\section*{Apparent time exponent caused by measurement delay}

\subsection*{1. The model and its dimensions}

A transistor under bias-temperature stress breaks covalent bonds to hydrogen at the interface between channel and gate oxide. The model rests on these premises.
\begin{itemize}
\item Each interface trap releases one hydrogen atom into a half-space $x>0$ of oxide, where it diffuses with constant $D$. Both the trap density $N$ (per area) and the hydrogen concentration $c$ (per volume) start at zero, so $N=\int_0^\infty c\,dx$.
\item During stress the interface reaction is in quasi-equilibrium and few bonds are broken: $c(0,t)\,N(t)^a=K$ with constant $K$. Atomic H has $a=1$; other values $a\ge 0$ serve to vary the exponent.
\item Stress ends at time $t$ and the trap density is read after a delay $t_m$. In the delay no bonds break and the reverse reaction is fast, so $c(0)=0$: an atom that reaches the interface removes a trap.
\item Each stress time is measured on a fresh device, so no earlier reading interrupts the stress.
\end{itemize}

\textbf{Predict:} which power of $t$ can $N$ follow during stress?

Count atoms in a unit of their own. Then $K$ has the dimension $\mathrm{atoms}^{a+1}\,\mathrm{length}^{-(3+2a)}$, and $D$ has $\mathrm{length}^2\,\mathrm{time}^{-1}$. The one combination of $K$, $D$ and $t$ with the dimension of $N$ gives
\begin{equation}
N(t)=A\,t^n,\qquad A\propto K^{1/(a+1)}D^{\,n},\qquad n=\frac{1}{2(a+1)} .
\end{equation}
Atomic H therefore has $n=1/4$, and $a\ge0$ spans $0<n\le 1/2$.

The fraction $f$ of traps that survives the delay is dimensionless. $K$ alone carries atoms, so it drops out; then $D$ alone carries length, so it drops out too. What remains is
\begin{equation}
N_{\rm meas}=A\,t^n f(\rho),\qquad \rho=\frac{t_m}{t}.
\end{equation}

\subsection*{2. The surviving fraction}

An atom released at time $s$ has diffused for $u=t-s$ when stress ends. Its depth has the density $e^{-x^2/4Du}/\sqrt{\pi Du}$. From depth $x$ it escapes capture during the delay with probability $\operatorname{erf}\!\big(x/2\sqrt{Dt_m}\big)$.

\textbf{Predict:} the average of this probability can depend on one ratio. Which one?

It is $\lambda=\sqrt{u/t_m}$. With $x=2\sqrt{Du}\,y$ the average is
\begin{equation}
P(\lambda)=\frac{2}{\sqrt\pi}\int_0^\infty \operatorname{erf}(\lambda y)\,e^{-y^2}dy,\qquad
\frac{dP}{d\lambda}=\frac{2}{\pi}\,\frac{1}{1+\lambda^2},
\end{equation}
and $P(0)=0$, so $P=(2/\pi)\arctan\lambda$. Weight this by the release rate $An s^{n-1}$ and set $w=u/t$:
\begin{equation}
f(\rho)=\frac{2n}{\pi}\int_0^1(1-w)^{n-1}\arctan\sqrt{\frac{w}{\rho}}\;dw .
\end{equation}

\subsection*{3. The measured slope}

Hold $t_m$ fixed. Then $d\ln\rho/d\ln t=-1$, and the local log-log slope is
\begin{equation}
m=\frac{d\ln N_{\rm meas}}{d\ln t}=n+E(\rho),\qquad E=\frac{G}{f},\qquad G=-\rho\frac{df}{d\rho},
\end{equation}
\begin{equation}
G(\rho)=\frac{n\sqrt\rho}{\pi}\int_0^1\frac{(1-w)^{n-1}\sqrt w}{w+\rho}\,dw .
\end{equation}
Both $G$ and $f$ are positive, so a fixed delay raises the slope at every $\rho>0$.

For numbers, integrate $f$ by parts and apply Euler's integral for the hypergeometric function $F={}_2F_1$ to both integrals:
\begin{equation}
E(\rho)=\frac12\,\frac{F\!\left(1,\tfrac32;n+\tfrac32;-1/\rho\right)}{F\!\left(1,\tfrac12;n+\tfrac32;-1/\rho\right)} .
\end{equation}

\subsection*{4. Short delay, $\rho\ll1$}

\textbf{Predict:} does the bias begin as $\rho$ or as $\sqrt\rho$?

Split the kernel in $G$:
\begin{equation}
\frac{\sqrt w}{w+\rho}=\frac1{\sqrt w}-\frac{\rho}{\sqrt w\,(w+\rho)} .
\end{equation}
The first part integrates to $B(n,\tfrac12)$, where $B$ is the beta function. In the second part $w\sim\rho$ dominates, and its integral tends to $\rho\int_0^\infty dw/[\sqrt w(w+\rho)]=\pi\sqrt\rho$. Define
\begin{equation}
b=\frac{n}{\pi}B\!\left(n,\tfrac12\right)=\frac{1}{B\!\left(n+\tfrac12,\tfrac12\right)} .
\end{equation}
Then $G=b\sqrt\rho-n\rho+O(\rho^{3/2})$. Since $f(0)=1$ and $df/d\rho=-G/\rho$, integration gives $f=1-2b\sqrt\rho+O(\rho)$. The quotient is
\begin{equation}
m=n+b\sqrt{\frac{t_m}{t}}+(2b^2-n)\frac{t_m}{t}+O\!\left[\left(\frac{t_m}{t}\right)^{3/2}\right].
\end{equation}
The leading bias is thus $\sqrt{t_m/t}\,/B(n+\tfrac12,\tfrac12)$. It is half the leading fractional loss $2b\sqrt\rho$, because that loss falls as $t^{-1/2}$.

\subsection*{5. Long delay, $\rho\gg1$}

\textbf{Predict:} to what value does the slope tend when the stress is much shorter than the delay?

Use $\arctan z=z-z^3/3+\dots$ in $f$, together with $B(\tfrac52,n)/B(\tfrac32,n)=3/(2n+3)$:
\begin{equation}
f=\frac{2n}{\pi}B\!\left(\tfrac32,n\right)\rho^{-1/2}\left[1-\frac{1}{(2n+3)\rho}+O(\rho^{-2})\right].
\end{equation}
Differentiating the logarithm gives
\begin{equation}
m=n+\frac12-\frac{1}{2n+3}\,\frac{t}{t_m}+O\!\left[\left(\frac{t}{t_m}\right)^2\right].
\end{equation}
For atomic H the slope tends to $3/4$ at short stress and to $1/4$ at long stress.

\subsection*{6. The crossover}

The leading short-delay bias $b\sqrt\rho$ meets the long-delay limit $1/2$ at
\begin{equation}
t_\times=4b^2t_m .
\end{equation}
The crossover time is proportional to the delay and independent of $D$ and $K$.

\subsection*{7. How the exponent $n$ enters}

\textbf{Predict:} does a larger $n$ raise or lower the coefficient $b$?

With $b=\Gamma(n+1)/[\sqrt\pi\,\Gamma(n+\tfrac12)]$ and the digamma function $\psi$,
\begin{equation}
\frac{d\ln b}{dn}=\psi(n+1)-\psi\!\left(n+\tfrac12\right)>0,
\end{equation}
since $\psi$ increases for positive argument. So $b$ rises with $n$. At the two ends of the range, to first order,
\begin{equation}
b\simeq\frac1\pi\,(1+2n\ln2)\quad(n\to0),\qquad
b\simeq\frac12\left[1-2(1-\ln2)\left(\tfrac12-n\right)\right]\quad(n\to\tfrac12).
\end{equation}
The coefficient stays between $1/\pi$ and $1/2$, whereas the relative bias $b\sqrt\rho/n$ grows as $1/n$ when $n\to0$ at fixed small $\rho$.

\subsection*{8. Atomic H with a fixed delay of 10 ms}

Here $n=1/4$ and $b=$ 0.4173. The asymptotes cross at $t_\times=$ 6.97 ms, and the full expression gives the midway slope $m=1/2$ at $t=$ 24.6 ms.

The plot below shows the full slope $m$ against stress time for atomic H with the delay held at 10 ms, together with the long-delay limit $n+1/2$ and the leading short-delay form $n+b\sqrt{t_m/t}$, joined at $t_\times$. The full slope rounds off the corner at $t_\times$, and most of its fall from $3/4$ to $1/4$ lies between 1 ms and 1 s.

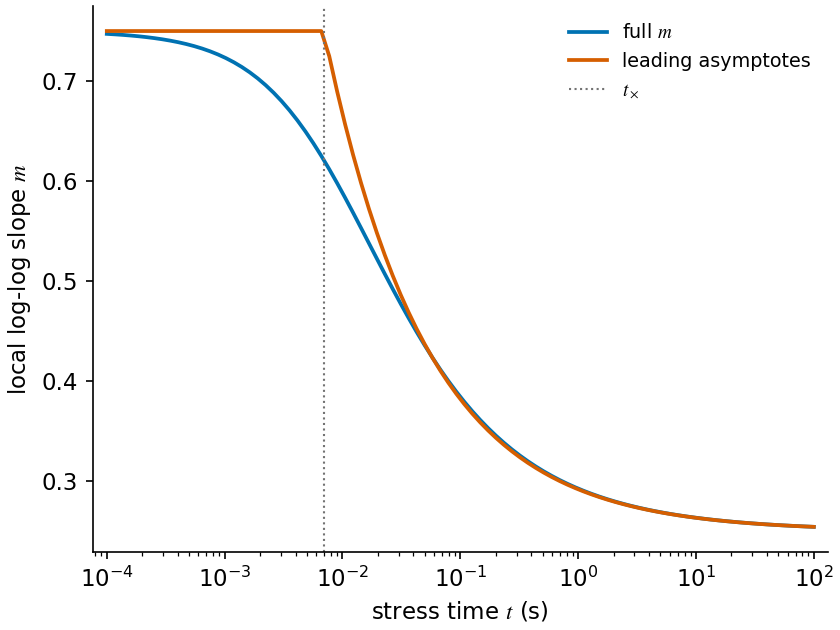

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $n+b\sqrt\rho$ & with the term in $\rho$ & full $m$\\
\hline
0.1 & 0.3820 & 0.3918 & 0.3842\\
1 & 0.2917 & 0.2927 & 0.2925\\
10 & 0.2632 & 0.2633 & 0.2633\\
1000 & 0.2513 & 0.2513 & 0.2513\\
\hline
\end{tabular}
\end{center}

On the other side of the crossover, at $t=$ 1 ms, the long-delay formula gives $m=$ 0.7214 and the full expression 0.7235.

\textbf{Predict:} to halve a small bias, by what factor must the stress time grow?

By four. A leading bias $\delta$ is reached at $t=b^2t_m/\delta^2$; for $\delta=$ 0.01 this is 17.4 s.

\subsection*{9. When the delay changes with stress time}

\textbf{Predict:} what happens to the slope if every delay is the same fraction of its stress time?

Let $t_m\propto t^p$. Then $d\ln\rho/d\ln t=p-1$, and
\begin{equation}
m=n+(1-p)\,E(\rho).
\end{equation}
For $p=1$ the fraction $f$ is the same at every point, so the slope is $n$ although traps have been lost. For $p<1$, which includes the fixed delay $p=0$, the slope is raised; for $p>1$ it is lowered. The sign of the bias is set by how the ratio $t_m/t$ changes along the data.